\section*{Removal efficiency of CHF$_3$: uncertainty and highest demonstrable value}

\subsection*{Statement}

Let $c_{\mathrm{in}}$ and $c_{\mathrm{out}}$ be the mole fractions of CHF$_3$ at the sampling points before and after an abatement unit, and let $Q_{\mathrm{in}}$ and $Q_{\mathrm{out}}$ be the total molar flows there. With the dilution factor $D=Q_{\mathrm{out}}/Q_{\mathrm{in}}$, the removal efficiency $\eta$ and the surviving fraction $\varepsilon$ are
\begin{equation}
\eta = 1-\varepsilon , \qquad \varepsilon=\frac{D\,c_{\mathrm{out}}}{c_{\mathrm{in}}} .
\label{eq:def}
\end{equation}
The three measured quantities have independent errors of zero mean and small relative standard uncertainties $r_{\mathrm{out}}$, $r_{\mathrm{in}}$ and $r_D$. To first order,
\begin{equation}
u(\eta)=(1-\eta)\sqrt{r_{\mathrm{out}}^2+r_{\mathrm{in}}^2+r_D^2} .
\label{eq:u}
\end{equation}
If the outlet reading has a fixed absolute standard uncertainty $s$, then $r_{\mathrm{out}}=s/c_{\mathrm{out}}$ and
\begin{equation}
u(\eta)=\sqrt{\left(\frac{D s}{c_{\mathrm{in}}}\right)^2+(1-\eta)^2\left(r_{\mathrm{in}}^2+r_D^2\right)} .
\label{eq:split}
\end{equation}
This second form requires small $r_{\mathrm{in}}$ and $r_D$, but not small $r_{\mathrm{out}}$. As $\eta\to1$ it tends to $Ds/c_{\mathrm{in}}$, not to zero.

Now let a non-detect guarantee $c_{\mathrm{out}}<c_L$, where $c_L$ is the detection limit. Let the errors of $D$ and $c_{\mathrm{in}}$ be bounded by twice their standard uncertainties, so that the true dilution factor is at most $D(1+2r_D)$ and the true inlet fraction at least $c_{\mathrm{in}}(1-2r_{\mathrm{in}})>0$. A non-detect then proves $\eta>\eta_L$, with
\begin{equation}
\eta_L=1-g\,\frac{D\,c_L}{c_{\mathrm{in}}} , \qquad g=\frac{1+2r_D}{1-2r_{\mathrm{in}}} ,
\label{eq:limit}
\end{equation}
and it proves no higher bound. For exactly known $D$ and $c_{\mathrm{in}}$, $g=1$.

\subsection*{Question}

A model exhaust line carries 500 ppm of CHF$_3$ at the inlet sampling point (1 ppm is one micromole per mole). Nitrogen added after the abatement unit gives $D=4$. The infrared analyser reads 1.2 ppm at the outlet. Its assumed detection limit is 0.4 ppm and its assumed standard uncertainty $s$ is 0.05 ppm. The assumed relative standard uncertainties are $r_{\mathrm{in}}=3\,\%$ and $r_D=4\,\%$.

One condition is changed at a time, with the true $\eta$ held fixed:
\begin{itemize}
\item[(a)] more nitrogen after the abatement unit doubles $D$;
\item[(b)] the CHF$_3$ feed doubles at unchanged total flows;
\item[(c)] the optical path of the outlet analyser doubles, while its absorbance threshold and absorbance noise stay the same;
\item[(d)] a nitrogen flow equal to $Q_{\mathrm{in}}$ is moved from after the abatement unit to a point before the inlet sampling point;
\item[(e)] a poorer flow measurement doubles $r_D$.
\end{itemize}
In which direction, and by how much, do $u(\eta)$ and $\eta_L$ move? Here $u(\eta)$ belongs to the quantified reading, and $\eta_L$ is what a non-detect under the same conditions would prove. Unless a change alters them, $c_L$, $s$, $r_{\mathrm{in}}$ and $r_D$ stay fixed.

\subsection*{Answer by reasoning}

The molar feed of CHF$_3$ is $n_{\mathrm{in}}=Q_{\mathrm{in}}c_{\mathrm{in}}$, so
\begin{equation}
\frac{D}{c_{\mathrm{in}}}=\frac{Q_{\mathrm{out}}}{n_{\mathrm{in}}} .
\label{eq:flow}
\end{equation}
Both the unproved remainder $1-\eta_L$ and the outlet term $Ds/c_{\mathrm{in}}$ are proportional to this ratio.

(a) The same CHF$_3$ leaves in twice the gas. The remainder $1-\eta_L$ doubles and the demonstrable efficiency falls, although the unit destroys as much as before. In $u(\eta)$ the outlet term doubles while the other term stays, so $u(\eta)$ rises by less than a factor of two.

(b) The ratio in (\ref{eq:flow}) halves. The remainder halves and $\eta_L$ rises. The outlet term halves, the other term stays, and $u(\eta)$ falls, but to more than half its value.

(c) For dilute gas at fixed temperature and pressure, the Beer--Lambert law makes absorbance proportional to mole fraction times path length. Fixed absorbance threshold and noise therefore mean that $c_L$ and $s$ both halve. The response equals that of (b).

(d) Both $D$ and $c_{\mathrm{in}}$ halve, while $Q_{\mathrm{out}}$ and $n_{\mathrm{in}}$ stay the same. Neither result moves.

(e) The outlet term stays and the other term grows by less than a factor of two, so $u(\eta)$ rises by less than a factor of two. The factor $g$ grows, so $\eta_L$ falls.

\subsection*{Answer by calculation}

In the initial state (\ref{eq:def}) gives $\eta=99.04\,\%$. The outlet term of (\ref{eq:split}) is 0.0400 percentage points and the other term 0.0480 percentage points. The factor in (\ref{eq:limit}) is $g=1.15$. The table gives $u(\eta)$ in percentage points and, in the columns headed ``factor'', the ratio to the initial state.

\begin{center}
\begin{tabular}{lcccc}
\hline
State & $u(\eta)$ & factor & $\eta_L$ (\%) & factor of $1-\eta_L$ \\
\hline
initial & 0.0625 & 1 & 99.632 & 1 \\
(a) $D$ doubled & 0.0933 & 1.49 & 99.265 & 2 \\
(b) feed doubled & 0.0520 & 0.832 & 99.816 & 0.500 \\
(c) path doubled & 0.0520 & 0.832 & 99.816 & 0.500 \\
(d) nitrogen moved & 0.0625 & 1 & 99.632 & 1 \\
(e) $r_D$ doubled & 0.0913 & 1.46 & 99.605 & 1.07 \\
\hline
\end{tabular}
\end{center}

In (a) the outlet reading falls to 0.600 ppm, which is still above the detection limit, so $u(\eta)$ refers to a quantified reading there too. With these numbers, change (e) multiplies $u(\eta)$ by a larger factor than it multiplies $1-\eta_L$.

The unproved remainder $1-\eta_L$ follows $Q_{\mathrm{out}}/n_{\mathrm{in}}$ in direct proportion, whereas $u(\eta)$ responds more weakly and levels off at 0.768 of its initial value as this ratio goes to zero. Both quantities are plotted relative to the initial state, with $\eta=99.04\,\%$, $c_L=0.4$ ppm, $s=0.05$ ppm, $r_{\mathrm{in}}=3\,\%$ and $r_D=4\,\%$ held fixed. The vertical lines mark changes (a) and (b).

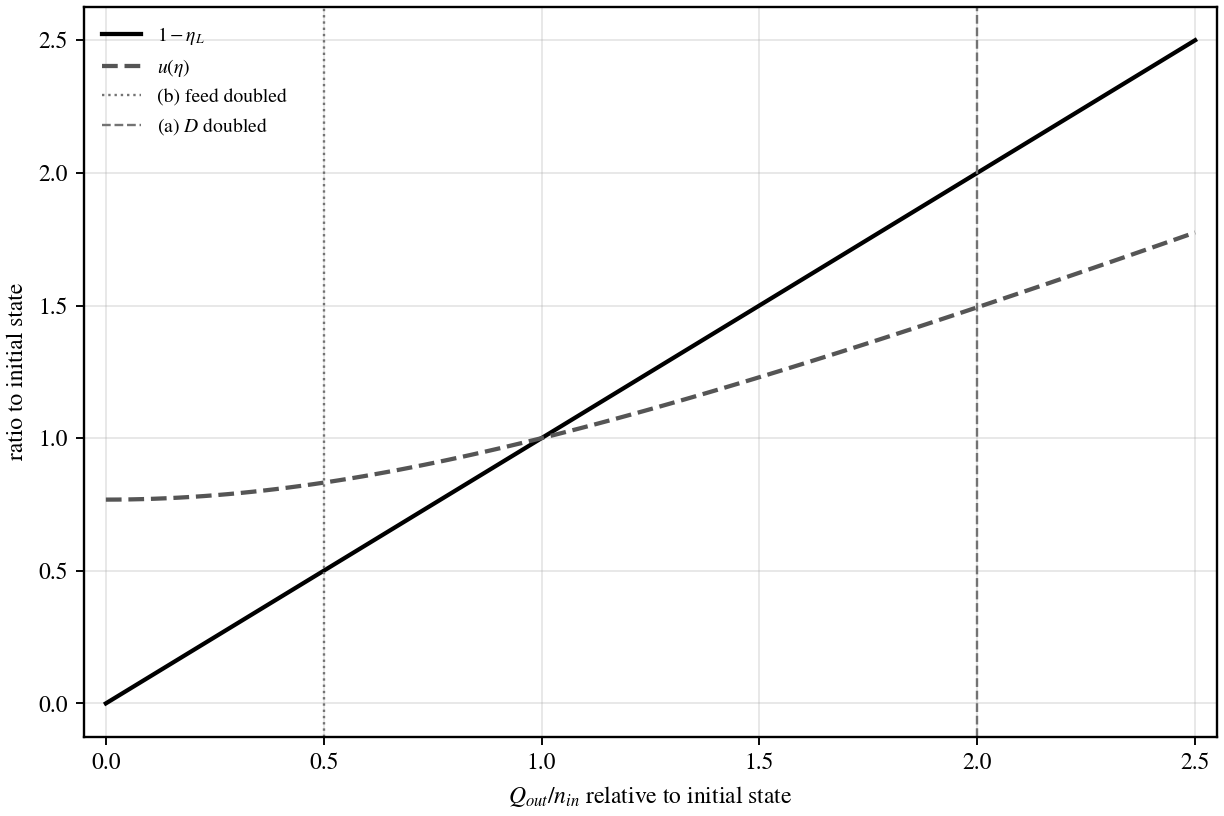

\subsection*{Proof}

\textbf{Uncertainty.} Let $e$ be the absolute error of the outlet reading, and let $d$ and $i$ be the relative errors of $D$ and $c_{\mathrm{in}}$. The evaluated surviving fraction is
\begin{equation}
\hat\varepsilon=\frac{D(1+d)\,(c_{\mathrm{out}}+e)}{c_{\mathrm{in}}(1+i)} .
\end{equation}
To first order in $d$ and $i$,
\begin{equation}
\hat\varepsilon-\varepsilon=\frac{D}{c_{\mathrm{in}}}\left[e+c_{\mathrm{out}}(d-i)+e(d-i)\right] .
\end{equation}
The errors are independent with zero mean, so the three terms in the bracket are mutually uncorrelated and their variances add:
\begin{equation}
u^2(\varepsilon)=\frac{D^2}{c_{\mathrm{in}}^2}\left[s^2+c_{\mathrm{out}}^2\left(r_{\mathrm{in}}^2+r_D^2\right)+s^2\left(r_{\mathrm{in}}^2+r_D^2\right)\right] .
\label{eq:var}
\end{equation}
The last term is the first multiplied by $r_{\mathrm{in}}^2+r_D^2$, and it is dropped because $r_{\mathrm{in}}$ and $r_D$ are small. Since $\eta=1-\varepsilon$, $u(\eta)=u(\varepsilon)$. Inserting $Dc_{\mathrm{out}}/c_{\mathrm{in}}=1-\eta$ gives (\ref{eq:split}), and $s=r_{\mathrm{out}}c_{\mathrm{out}}$ turns it into (\ref{eq:u}).

\textbf{Highest demonstrable value.} The surviving fraction increases with $D$ and $c_{\mathrm{out}}$ and decreases with $c_{\mathrm{in}}$. Under the stated bounds a non-detect therefore implies
\begin{equation}
\varepsilon<\frac{D(1+2r_D)\,c_L}{c_{\mathrm{in}}(1-2r_{\mathrm{in}})}=1-\eta_L ,
\end{equation}
which is $\eta>\eta_L$. Conversely, let the true dilution factor and inlet fraction lie at these bounds, and let $c_{\mathrm{out}}$ approach $c_L$ from below. Each such state is compatible with the non-detect, and its efficiency comes arbitrarily close to $\eta_L$. Any higher claimed bound is violated by one of these states, so $\eta_L$ is the highest demonstrable value.